\section*{Isolated dangling bonds left by immobile interdimer adsorption}

\textbf{Model and conventions.} On a (100) surface with parallel dimer rows, each dimer has two dangling bonds, one on each side of the row. The dangling bonds along one side form a line of sites $i$. A diatomic molecule dissociates on two neighbouring sites $(i,i+1)$ of one side and puts one atom on each. Every such pair receives attempts as an independent Poisson process of rate $k$. An attempt succeeds if both sites are empty and fails otherwise. Adsorbed atoms neither hop nor desorb. All sites are empty at $t=0$. The line is infinite unless a length is stated. Coverage $\theta$ is the fraction of filled sites.

\subsection*{Problem 1: Rate equations for empty runs}
Let $P_n(t)$ be the probability that $n$ given consecutive sites are all empty, whatever the state of the sites beyond them. Find $dP_n/dt$ for $n\ge 1$.

\textbf{Solution.} An empty run is never created, since nothing desorbs. It is destroyed in two ways.

\begin{itemize}
\item A molecule lands on one of the $n-1$ pairs inside the run. Both sites are empty, so each pair contributes $kP_n$.
\item A molecule lands on one of the 2 pairs that straddle an end. The site just outside must be empty too, so each pair contributes $kP_{n+1}$.
\end{itemize}

Hence
\begin{equation}
\frac{dP_n}{dt}=-k(n-1)P_n-2kP_{n+1},\qquad P_n(0)=1 .
\end{equation}

\subsection*{Problem 2: Solution of the hierarchy}
Solve these equations and show that the solution is unique among probabilities.

\textbf{Solution.} Try $P_n=e^{-(n-1)kt}\varphi(t)$ with $\varphi$ independent of $n$. The term $-k(n-1)P_n$ cancels on both sides, and a common factor $e^{-(n-1)kt}$ drops out:
\begin{equation}
\frac{d\varphi}{dt}=-2k\,e^{-kt}\varphi,\qquad \varphi(0)=1 .
\end{equation}
Integration of $d\ln\varphi/dt$ from 0 to $t$ gives $\ln\varphi=-2(1-e^{-kt})$, so
\begin{equation}
P_n(t)=\exp\!\left[-(n-1)kt-2\left(1-e^{-kt}\right)\right].
\end{equation}

For uniqueness, let $D_n$ be the difference of two solutions with values in $[0,1]$. Then $D_n(0)=0$, $|D_n|\le 1$, and
\begin{equation}
D_n(t)=-2k\int_0^t e^{-(n-1)k(t-s)}D_{n+1}(s)\,ds .
\end{equation}
The exponential is at most 1. Inserting the same bound for $D_{n+1}$, $D_{n+2}$ and so on, $m$ times in all, gives
\begin{equation}
|D_n(t)|\le\frac{(2kt)^m}{m!}\longrightarrow 0\qquad(m\to\infty).
\end{equation}
Thus $D_n=0$.

\subsection*{Problem 3: Coverage and isolated sites}
Find $\theta(t)$, its final value, and the fraction $q(t)$ of all sites that are empty with both neighbours on the same side filled.

\textbf{Solution.} A site is empty with probability $P_1$, so
\begin{equation}
\theta(t)=1-P_1(t)=1-\exp\!\left[-2\left(1-e^{-kt}\right)\right].
\end{equation}
As $t\to\infty$,
\begin{equation}
\theta_\infty=1-e^{-2},\qquad P_1(\infty)=e^{-2}.
\end{equation}
The empty fraction is 13.5\%.

For $q$, start from the probability that the site is empty. Subtract the cases with an empty left or right neighbour, and add back the case counted twice:
\begin{equation}
q=P_1-2P_2+P_3=P_1\left(1-e^{-kt}\right)^2 .
\end{equation}
A fraction $(1-e^{-kt})^2$ of the empty sites is therefore isolated at time $t$. It tends to 1, so $q(\infty)=e^{-2}$: the whole final empty fraction consists of sites isolated along their side. This agrees with $P_2(\infty)=0$, which says that no adjacent empty pair survives.

The empty fraction falls and the isolated fraction rises until both meet at the final value $e^{-2}$. The figure shows $P_1$ and $q$ against the scaled time $kt$ for the infinite line, empty at $t=0$. The gap between the curves is the fraction of sites that are empty and still have at least one empty neighbour on the same side.

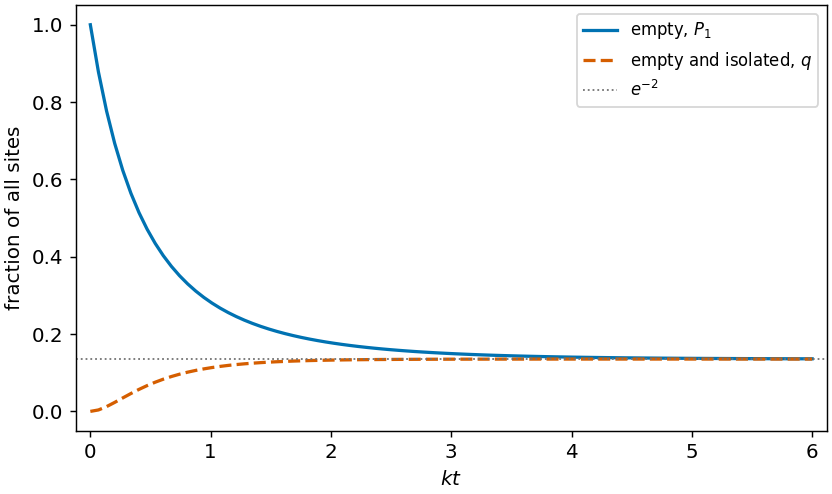

\subsection*{Problem 4: A second route, through rows of finite length}
One side has $N$ sites and no pairs beyond its ends. Find the mean number $E_N$ of sites left empty at the end, and its behaviour for large $N$.

\textbf{Solution.} The first molecule takes each of the $N-1$ pairs with equal probability. It leaves two segments, of $j$ and $N-2-j$ sites, which fill independently. Both segments contribute the same sum, so
\begin{equation}
(N-1)E_N=2\sum_{j=0}^{N-2}E_j\quad(N\ge2),\qquad E_0=0,\quad E_1=1 .
\end{equation}
Define $G(z)=\sum_N E_Nz^N$, which converges for $|z|<1$ because $E_N\le N$. Multiplying the recursion by $z^N$ and summing gives
\begin{equation}
zG'-G=\frac{2z^2}{1-z}\,G,\qquad
\frac{G'}{G}=\frac1z-2+\frac{2}{1-z}.
\end{equation}
Since $E_1=1$ requires $G/z\to1$ at $z\to0$,
\begin{equation}
G(z)=\frac{z\,e^{-2z}}{(1-z)^2},\qquad
E_N=\sum_{m=0}^{N-1}(N-m)\frac{(-2)^m}{m!}.
\end{equation}
For example, $E_2=0$, $E_3=1$ and $E_4=2/3$. The last value follows directly as well: one of three first landings, the middle one, leaves 2 empty sites.

For large $N$ the sums $\sum(-2)^m/m!\to e^{-2}$ and $\sum m(-2)^m/m!\to-2e^{-2}$ give
\begin{equation}
E_N-(N+2)e^{-2}\longrightarrow0 .
\end{equation}
So $E_N/N\to e^{-2}$, in agreement with Problem 3. The two ends together add $2e^{-2}$ empty sites to the mean number.

\subsection*{Problem 5: Both sides of the dimer row}
Let the two sides fill independently, each by the rule above. Find the final fractions $f_0,f_1,f_2$ of dimers that carry 0, 1 and 2 adsorbed atoms.

\textbf{Solution.} The two sites of a dimer lie on different sides, and each is empty with probability $e^{-2}$. Independence gives
\begin{equation}
f_0=e^{-4},\qquad f_1=2e^{-2}(1-e^{-2}),\qquad f_2=(1-e^{-2})^2 .
\end{equation}
These are 1.83\%, 23.4\% and 74.8\%. Isolation along a side does not imply that the other dangling bond of the same dimer is filled. An empty site has a filled partner across its dimer with probability $1-e^{-2}$. The fraction of all sites that are empty, isolated along their side and alone on their dimer is thus
\begin{equation}
q_{\mathrm{lone}}=e^{-2}(1-e^{-2}).
\end{equation}

\subsection*{Problem 6: Br$_2$ on cold Ge(100)}
Treat Br$_2$ on cold Ge(100) as a model system that obeys the site rule on both sides of each row, independently. ``Cold'' here means that Br neither hops nor desorbs during the exposure. A flux $J=$ 0.1 nm$^{-2}$\,s$^{-1}$ of Br$_2$ molecules strikes the surface. The assumed density of sites, both sides counted, is $\sigma=$ 6 nm$^{-2}$, and the assumed sticking probability on the empty surface is $s_0=$ 0.5.

(a) Find $k$. (b) Find the coverage and the isolated fraction after 60 s. (c) Find the time at which the empty fraction is 1\% above its final value, in relative terms. (d) Find the final density of empty sites. (e) Find the mean final empty fraction on one side of a row that is 50 dimers long.

\textbf{Solution.} (a) A long side has one neighbouring pair per site, so there are $\sigma$ pairs per area. On the empty surface every attempt succeeds. Equating the two expressions for the adsorption rate per area gives
\begin{equation}
k\sigma=s_0J,\qquad k=\frac{s_0J}{\sigma}.
\end{equation}
The time scale is $1/k=$ 120 s.

(b) Here $kt=$ 0.500. The coverage is $\theta=$ 0.545. Of all sites, 45.5\% are empty, and 7.05\% are empty and isolated along their side. The other empty sites have at least one empty neighbour there.

(c) With $\delta$ the relative excess, the condition $P_1=(1+\delta)e^{-2}$ becomes $2e^{-kt}=\ln(1+\delta)$, so
\begin{equation}
t_\delta=\frac1k\ln\frac{2}{\ln(1+\delta)} .
\end{equation}
This gives $t_\delta=$ 636 s.

(d) The final density of empty sites is $\sigma e^{-2}=$ 0.812 nm$^{-2}$. Of these, $\sigma q_{\mathrm{lone}}=$ 0.702 nm$^{-2}$ are also alone on their dimer.

(e) One side has one site per dimer. Problem 4 gives $E_N/N=$ 0.1407, against $e^{-2}=$ 0.1353 for the infinite row.

The densities and times depend on the assumed $\sigma$ and $s_0$. The final fraction on a long row does not: $k$ sets how fast the surface fills, and the site rule with immobile Br leaves
\begin{equation}
1-\theta_\infty=e^{-2}
\end{equation}
of the sites as dangling bonds isolated along their side.